# Do the four groups of a titanium unit react independently?

A film of four-functional titanium-oxo units loses to the developer whatever is not tied into the gel. The classic formula for that loss assumes that the groups on one unit react independently. This guide finds where the assumption enters, relaxes it, and computes the change near full condensation. At each **Predict** stop, write down your answer before reading on.

## 1. The result and its premises

Each unit carries $f$ equivalent condensable groups. A fraction $p$ of all groups has reacted, and each reacted group is joined to one reacted group of another unit. The premises are:

1. Reacted groups are paired at random, in a film of very many units.
2. Finite clusters contain no closed loops.
3. The developer removes every finite cluster and leaves the infinite one.
4. The groups on one unit react independently of each other.

The soluble fraction $S$ counts units, not mass. Let $u$ be the probability that a bond, followed outward from a unit, leads into a finite branch.

A group does not connect its unit to the gel if it is unreacted, or if it has reacted and its branch is finite. The probability of this is

$$s = 1-p+pu .$$

A unit is soluble if this holds for all $f$ groups. A branch is finite if it holds for the $f-1$ onward groups of its first unit. Hence

$$S=s^f,\qquad u=s^{f-1},$$

where $u$ is the smallest root in $[0,1]$.

For the initial slope, put $u=1-\delta$ and expand $1-\delta=(1-p\delta)^{f-1}$ to second order in $\delta$. With $\varepsilon=(f-1)p-1$,

$$\delta\simeq\frac{2\varepsilon}{(f-1)(f-2)p^2}.$$

The gel fraction is $1-S\simeq fp\,\delta$. Since $(f-1)p\to1$ at threshold, it starts as $2f\varepsilon/(f-2)$ for $f\ge3$.

**Predict:** for $f=4$ the equation for $s$ is a cubic. Which root is known in advance?

The root $s=1$, which describes a film without gel. Taking it out gives

$$ps^3-s+1-p=(s-1)\left(ps^2+ps-(1-p)\right).$$

Above the threshold $p=1/3$, the physical root is therefore

$$s_0=\frac12\left(\sqrt{\frac{4-3p}{p}}-1\right),\qquad p=\frac{1}{1+s_0+s_0^2},\qquad S_0=s_0^4 .$$

The second form shows that $s_0$ falls from 1 at threshold to 0 at full condensation.

## 2. Where independence enters

**Predict:** which mathematical operation in section 1 needs premise 4?

It is the raising of $s$ to a power. A product of single-group probabilities equals the joint probability if the groups are independent. The premise is used twice: in $S=s^f$ and in $u=s^{f-1}$.

To relax it, let $x_i=1$ if group $i$ has reacted and $x_i=0$ otherwise. The mean of $x_i$ is $p$ and its variance is $p(1-p)$. Let two groups on the same unit have the correlation coefficient $\rho$, so that

$$\langle (x_i-p)(x_j-p)\rangle=\rho\,p(1-p),\qquad i\neq j .$$

Positive $\rho$ means that reacted groups gather on the same units. Negative $\rho$ means that they are spread more evenly. The corrected model keeps premises 1 to 3 and sets the joint central moments of three and of four different groups to zero.

For $f=4$, these conditions fix the probability $q_k$ that a unit has $k$ reacted groups:

$$q_k=\binom4k p^k(1-p)^{4-k}\left[1+\rho\,\frac{(k-4p)^2-k(1-2p)-4p^2}{2p(1-p)}\right].$$

The model requires every $q_k$ to be nonnegative.

## 3. The corrected equations

The probability that no group connects a unit to the gel is now the mean of a product. Each factor can be written as

$$1-x_i+x_iu=s-(1-u)(x_i-p).$$

**Predict:** when four such factors are multiplied and averaged, which terms survive?

The term $s^4$ survives, and so do the six pair terms. Terms with one deviation average to zero by the definition of $p$. Terms with three or four vanish by the premise on the higher moments. Thus

$$S=G(u)=s^4+6\rho\,p(1-p)(1-u)^2s^2 .$$

For $u$, the first unit of the branch is reached through one of its reacted groups. Units are then weighted by their number of reacted groups, and one group is already used. This gives $u=H(u)$ with $H=G'(u)/(4p)$. Using $p(1-u)=1-s$,

$$H(u)=s^3+3\rho(1-p)(1-u)\,s\,(1-2s).$$

Setting $\rho=0$ returns both equations of section 1.

## 4. The first correction

Hold $p$ fixed and write $u=u_0+\rho u_1$ and $S=S_0+\rho S_1$ to first order, with $u_0=s_0^3$. Differentiating $u=H(u)$ with respect to $\rho$ gives

$$u_1=\frac{3(1-p)(1-u_0)s_0(1-2s_0)}{1-3ps_0^2}.$$

The soluble fraction changes directly through the pair terms, and indirectly through $u$:

$$S_1=6p(1-p)(1-u_0)^2s_0^2+4p\,u_0u_1 .$$

Substituting $p=1/(1+s_0+s_0^2)$ reduces this to

$$\boxed{S_1=\frac{6s_0^3(1+s_0)(1-s_0^2-2s_0^3)}{1+2s_0}}$$

**Predict:** does positive correlation at fixed $p$ raise or lower the soluble fraction?

It depends on the conversion. The factor $1-s_0^2-2s_0^3$ decreases steadily from 1 at $s_0=0$ to $-2$ at $s_0=1$. It passes through zero once, at $p$ = 0.479. Below that conversion, positive correlation reduces the sol. Above it, positive correlation increases the sol.

Near full condensation, $s_0/(1-p)\to1$, and the relative correction becomes

$$\frac{\rho S_1}{S_0}\to\frac{6\rho}{1-p}.$$

The isolated units show where the factor $1/(1-p)$ comes from. Their fraction is

$$q_0=(1-p)^4+6\rho\,p(1-p)^3 .$$

Independence demands four separate failures to react, hence the fourth power. Correlation adds a term with one power fewer. The rarer the failures, the more a small correlation matters relative to the independent result.

## 5. What happens to the initial slope?

Put $u=1-\delta$ into $u=H(u)$ and keep terms up to $\delta^2$. After division by $\delta$,

$$3p+3\rho(1-p)-1=3p\left[p+3\rho(1-p)\right]\delta .$$

The gel appears where the left side vanishes:

$$p_c=\frac{1-3\rho}{3(1-\rho)} .$$

The gel fraction starts as $4p\delta$, because the pair terms in $G$ are of order $\delta^2$. Its slope with respect to $p$ at threshold is therefore

$$\left.\frac{d(1-S)}{dp}\right|_{p_c}=\frac{12(1-\rho)^2}{1+3\rho}\simeq12(1-5\rho).$$

**Predict:** is the slope as sensitive to $\rho$ as the sol fraction near full condensation?

No. The relative change of the slope is $-5\rho$ to first order, with no factor that grows as $p\to1$. The slope belongs to the threshold, where a large share of groups is still unreacted.

## 6. The size near full condensation

Take a model titanium-oxo film with $f=4$ and conversion $p$ = 0.9. Let the correlation coefficient have the assumed magnitude 0.01, with either sign. All $q_k$ are positive for both signs, so both cases are possible distributions.

For independent groups, $s_0$ = 0.101 and $S_0$ = 1.04 × 10⁻⁴. The coefficient of the correction is $S_1$ = 0.00558.

**Predict:** use $6\rho/(1-p)$ to estimate the relative change before looking at the table.

The limiting formula gives 60 percent. The full first-order expression gives 53.8 percent. The table compares it with the numerical solution of $u=H(u)$ followed by $S=G(u)$.

| Correlation $\rho$ | $S$ to first order | $S$ from the full equations |
|---|---:|---:|
| −0.01 | 4.79 × 10⁻⁵ | 4.82 × 10⁻⁵ |
| 0 | 1.04 × 10⁻⁴ | 1.04 × 10⁻⁴ |
| +0.01 | 1.60 × 10⁻⁴ | 1.60 × 10⁻⁴ |

The two columns agree within one percent for both signs. The correction itself exceeds half of the independent result. By contrast, the same positive correlation changes the initial slope by −4.84 percent.

These sizes belong to the model, since $\rho$ is assumed. In absolute terms, the positive correlation adds 5.60 × 10⁻⁵ to the soluble fraction. The relative change is large because the independent sol fraction is itself small.

The limiting formula $6\rho/(1-p)$ lies above the first-order relative change $\rho S_1/S_0$ at every conversion shown, but the gap narrows as both rise steeply towards full condensation. Both are plotted against $p$ for $f=4$, with the correlation held at $\rho$ = 0.01. Only the first-order expression changes sign, at $p$ = 0.479; the limiting formula stays positive throughout.

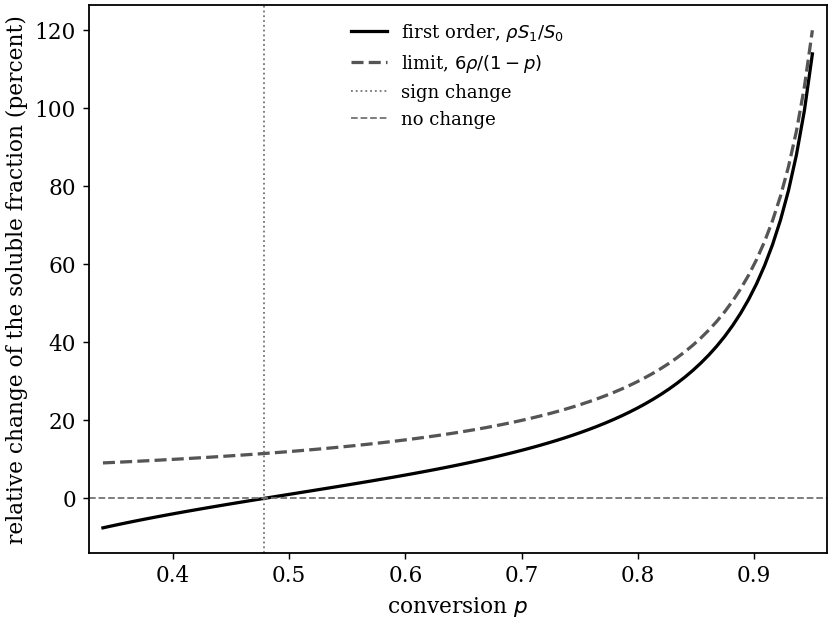

## 7. Use the result backwards

Suppose the film has the positive correlation above, but an analyst assumes independence and infers $p$ from $S$.

**Predict:** will the inferred conversion be too high or too low?

Too low. The extra sol is mistaken for a lack of reacted groups. The analyst computes $s=S^{1/4}$ and then

$$p_{\text{inferred}}=\frac{1}{1+s+s^2}.$$

The result is 0.889, while the model film has $p$ = 0.9. The inferred share of unreacted groups is 11.1 percent instead of 10 percent.

**Final check:** keep $\rho$ at its positive value and raise $p$ towards 1. Does the absolute correction grow along with the relative one?

It does not. Near full condensation $\rho S_1\simeq6\rho(1-p)^3$, which tends to zero. The independent sol fraction falls as $(1-p)^4$, one power faster, so the ratio of the two grows.